# Adiabatic surfaces and barrier of the two-state model

An electron shared between two equivalent sites L and R is described by two states, one for each site, and one nuclear coordinate $x$. This page derives the two adiabatic energy surfaces, the barrier on the lower one and the coupling at which its two wells merge. The last problem applies the results to an electron hopping between metal sites in a model memory oxide.

**Conventions used throughout**

- The site states are orthonormal. Their energies, the diabats, are $E_L=\lambda x^2$ and $E_R=\lambda(1-x)^2$.
- The reorganisation energy $\lambda>0$ is the energy of state R at $x=0$, where the surroundings are relaxed around an electron on L. The energy zero is the bottom of either diabat.
- The coupling $V$ between the states is real and independent of $x$. Its magnitude is $H=|V|>0$.
- The shifted coordinate $u=2x-1$ puts the crossing of the diabats at $u=0$ and their minima at $u=-1$ and $u=+1$.

## Problem 1: the two surfaces

Find the energies of the coupled system at fixed $x$.

### Solution

The Hamiltonian matrix in the basis (L, R) is

$$
\begin{pmatrix}\lambda x^2 & V\\ V & \lambda(1-x)^2\end{pmatrix}.
$$

A real symmetric two-by-two matrix has eigenvalues equal to the mean of its diagonal elements, plus or minus the root of (half their difference)$^2+V^2$. With $x=(1+u)/2$, the mean and the difference are

$$
\frac{E_L+E_R}{2}=\frac{\lambda(1+u^2)}{4},\qquad E_L-E_R=\lambda u .
$$

The adiabatic surfaces are therefore

$$
E_\pm=\frac{\lambda(1+u^2)}{4}\pm\frac{g}{2},\qquad g=\sqrt{\lambda^2u^2+4H^2}.
$$

The sign of $V$ drops out because $V$ enters as a square. The quantity $g=E_+-E_-$ is the vertical gap between the surfaces. It is smallest at the crossing, where $g=2H$, and it grows steadily with $|u|$.

## Problem 2: the minima

Locate all minima of $E_-$ and of $E_+$.

### Solution

It helps to use the gap as the variable. From the definition of $g$,

$$
\lambda u^2=\frac{g^2-4H^2}{\lambda}.
$$

Inserting this into $E_-$ and completing the square gives

$$
E_-=\frac{\lambda}{4}+\frac{g^2-4H^2}{4\lambda}-\frac g2
=\frac{(g-\lambda)^2}{4\lambda}-\frac{H^2}{\lambda}.
$$

The shape of the lower surface now depends on whether $g$ can reach the value $\lambda$. Since $g\ge 2H$, there are two cases.

**Case $2H<\lambda$.** Moving away from $u=0$ in either direction, $g$ rises from $2H$ through $\lambda$ and beyond. The square first falls to zero and then grows. The surface has a local maximum at $u=0$ and one minimum on each side, where $g=\lambda$. Solving $\lambda^2u^2+4H^2=\lambda^2$ gives $u=\pm s$ with

$$
s=\sqrt{1-\frac{4H^2}{\lambda^2}},\qquad
x_\pm=\frac{1\pm s}{2}.
$$

**Case $2H\ge\lambda$.** Here $g-\lambda$ starts at a value that is zero or positive and grows with $|u|$. The surface rises on both sides of $u=0$, so it has a single minimum at $x=1/2$.

The same substitution for the upper surface gives

$$
E_+=\frac{(g+\lambda)^2}{4\lambda}-\frac{H^2}{\lambda}.
$$

This grows with $g$, so $E_+$ has a single minimum at $x=1/2$ in both cases.

## Problem 3: the barrier and the merging of the wells

For $2H<\lambda$, find the barrier between the wells of $E_-$. Then describe how the wells merge as $H$ increases.

### Solution

At a minimum $g=\lambda$, so the square vanishes and $E_-(x_\pm)=-H^2/\lambda$. At the top $g=2H$, and the barrier is the value of the square there:

$$
\boxed{E_b=\frac{(\lambda-2H)^2}{4\lambda}=\frac{\lambda}{4}-H+\frac{H^2}{\lambda}}
$$

Each term of the expanded form has a meaning:

1. $\lambda/4$ is the height of the diabatic crossing above the diabatic minima.
2. $-H$ is the lowering of the top by the coupling, since $E_-(x=1/2)=\lambda/4-H$.
3. $+H^2/\lambda$ appears because the coupling also lowers the minima, by $H^2/\lambda$.

The derivative $dE_b/dH=-(1-2H/\lambda)$ is negative for $2H<\lambda$, so stronger coupling lowers the barrier throughout this range. As $2H$ approaches $\lambda$, both the barrier and the separation $x_+-x_-=s$ go to zero. The wells merge at

$$
2H=\lambda .
$$

At this coupling the surface is

$$
E_-=-\frac{\lambda}{4}+\frac{\lambda}{4}\left(\sqrt{1+u^2}-1\right)^2 ,
$$

and for small $u$ its rise is $\lambda u^4/16$. The merged well has no quadratic term at its bottom.

For $2H>\lambda$ a quadratic term returns. Expanding $g\approx 2H+\lambda^2u^2/(4H)$ in the squared form gives the curvature

$$
\left.\frac{d^2E_-}{du^2}\right|_{u=0}=\frac{\lambda(2H-\lambda)}{4H}.
$$

The same expression is negative for $2H<\lambda$, as it must be at the top of a barrier.

The merging of the wells is shown by the lower surface $E_-$, plotted against $x$ in units of $\lambda$ for four fixed couplings. From $H=\lambda/8$ to $H=\lambda/4$ the barrier drops and the two minima move towards $x=1/2$. At $H=\lambda/2$ they have become one well with a flat bottom, and at $H=3\lambda/4$ the single well is deeper and curved at its bottom.

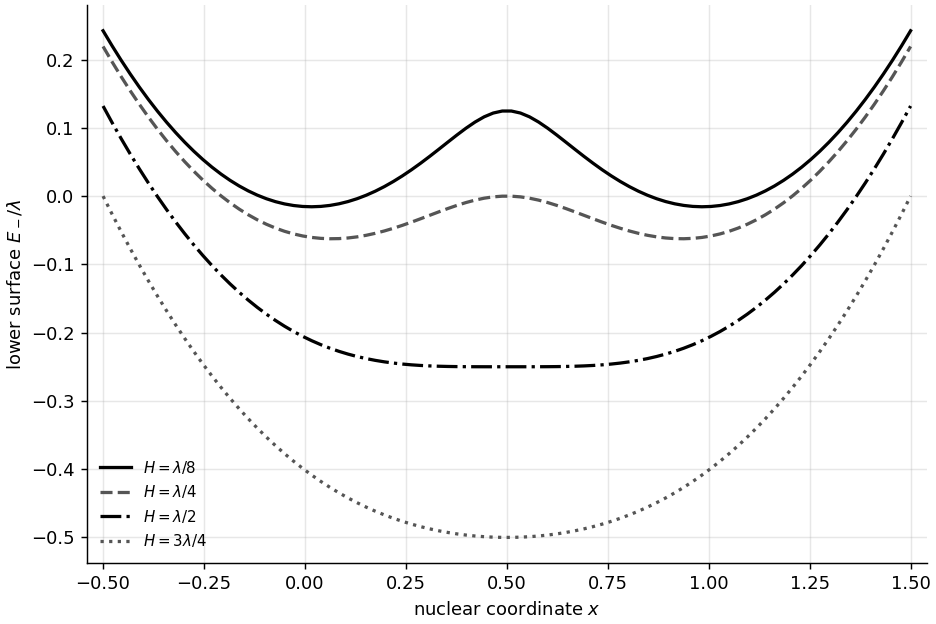

## Problem 4: where the electron sits

Find the probability $p_R$ of finding the electron on site R in the lower state, and evaluate it at the minima. Give the vertical gap there as well.

### Solution

By the Hellmann–Feynman theorem, the derivative of an eigenvalue with respect to the diagonal element $E_R$ is the weight of state R in the normalised eigenvector. Written with the site energies, the lower eigenvalue is

$$
E_-=\frac{E_L+E_R}{2}-\frac12\sqrt{(E_L-E_R)^2+4H^2}.
$$

Differentiating at fixed $E_L$ and $H$ gives

$$
p_R=\frac{\partial E_-}{\partial E_R}=\frac12\left(1+\frac{E_L-E_R}{g}\right)=\frac12\left(1+\frac{\lambda u}{g}\right).
$$

**Two wells.** At the minima $g=\lambda$, so $p_R=(1+u)/2=x$. The coordinate of each minimum equals the share of the electron on site R. In the left well this share is $x_-$. Because $x_-x_+=(1-s^2)/4=H^2/\lambda^2$ and $x_+>1/2$, it obeys

$$
x_-=\frac{H^2}{\lambda^2x_+}<\frac{2H^2}{\lambda^2}.
$$

The vertical gap at either minimum is $\lambda$, whatever the value of $H$ within this case.

**One well.** At $u=0$ the share is $p_R=1/2$, and the vertical gap is $2H$. The electron is spread equally over both sites.

## Problem 5: the hopping rate on the lower surface

For $2H<\lambda$, find the rate of hopping from the left well to the right well at temperature $T$. Use these premises:

- The coordinate moves classically on $E_-$, with a constant effective mass $m$ and kinetic energy $m\dot u^2/2$.
- The left well is in thermal equilibrium, and its population is evaluated in the harmonic approximation.
- Each crossing of the top from left to right completes a hop.

### Solution

First find the curvature $K$ of the well. Near a minimum, $g-\lambda\approx(dg/du)\,\delta u$, where $dg/du=\lambda^2u/g=\pm\lambda s$. The squared form of $E_-$ then gives

$$
E_-\approx-\frac{H^2}{\lambda}+\frac{\lambda s^2}{4}\,\delta u^2,\qquad K=\frac{\lambda s^2}{2}.
$$

An uncoupled diabat has curvature $\lambda/2$ in $u$. If its vibrational frequency is $\nu_0$, the frequency in the adiabatic well is $\nu_0 s$, because frequency varies as the square root of curvature at fixed mass.

The rate is the one-way thermal flux at the top divided by the population of the well. The Maxwell distribution supplies the factor $\sqrt{k_BT/(2\pi m)}$ for the flux, and the harmonic well supplies the Gaussian integral $\sqrt{2\pi k_BT/K}$:

$$
k=\sqrt{\frac{k_BT}{2\pi m}}\;\frac{e^{-E_b/k_BT}}{\sqrt{2\pi k_BT/K}}
=\frac{1}{2\pi}\sqrt{\frac Km}\;e^{-E_b/k_BT}=\nu_0\,s\,e^{-E_b/k_BT}.
$$

The coupling acts twice. It lowers the barrier in the exponent, and it softens the well through the factor $s$.

## Problem 6: an electron in a model memory oxide

One excess electron occupies a pair of equivalent neighbouring metal sites in a model memory oxide. All other sites are left out. The coordinate $x$ follows the lattice distortion from the one relaxed around an electron on L ($x=0$) to the one relaxed around an electron on R ($x=1$).

The model has an assumed reorganisation energy of 1.2 eV and an assumed diabatic frequency $\nu_0$ of 10¹³ s$^{-1}$. Two pairs are compared at 300 K:

- pair A, with an assumed coupling of 0.15 eV;
- pair B, with an assumed coupling of 0.7 eV.

(a) Decide which pair has two wells.
(b) Find the barrier and the hopping rate of pair A.
(c) Find the factor by which the rate changes if the term $H^2/\lambda$ is dropped from the barrier.
(d) Find the coupling at which the barrier equals $k_BT$.

### Solution

**(a)** The wells merge at $H=\lambda/2$, which is 0.600 eV. Pair A lies below this value and has two wells. Pair B lies above it and has one. The results of Problems 2 to 4 give:

| Quantity | Pair A | Pair B |
|---|---|---|
| Minima of $E_-$, $x$ | 0.0159 and 0.984 | 1/2 |
| Share of the electron on R | 0.0159 (left well), 0.984 (right well) | 1/2 |
| Energy at the minimum (eV) | −0.0187 | −0.400 |
| Vertical gap at the minimum (eV) | 1.2 | 1.40 |
| Barrier (eV) | 0.169 | none |

In pair A the electron is mostly on one site and must hop. In pair B it is shared equally, and no hop is defined.

**(b)** The barrier of pair A is built from the three terms of Problem 3:

- crossing height $\lambda/4$: 0.300 eV;
- lowering of the top $H$: 0.15 eV;
- lowering of the minima $H^2/\lambda$: 0.0187 eV.

The first minus the second plus the third gives $E_b$ = 0.169 eV, which is 6.53 times $k_BT$. With $s$ = 0.968, the rate from Problem 5 is 1.42 × 10¹⁰ s$^{-1}$.

**(c)** Without the term $H^2/\lambda$ the barrier would be too low by that amount. With the prefactor unchanged, the calculated rate would be multiplied by

$$
e^{H^2/(\lambda k_BT)},
$$

which is 2.07 for pair A. The lowering of the minima therefore matters to the rate even though it is the smallest of the three terms.

**(d)** Setting $(\lambda-2H)^2/(4\lambda)=k_BT$ and taking the root with $2H<\lambda$ gives

$$
H=\frac{\lambda}{2}-\sqrt{\lambda k_BT}.
$$

For this model the result is 0.424 eV. It lies between the couplings of the two pairs and below the merging value, so two wells still exist when the barrier has fallen to $k_BT$.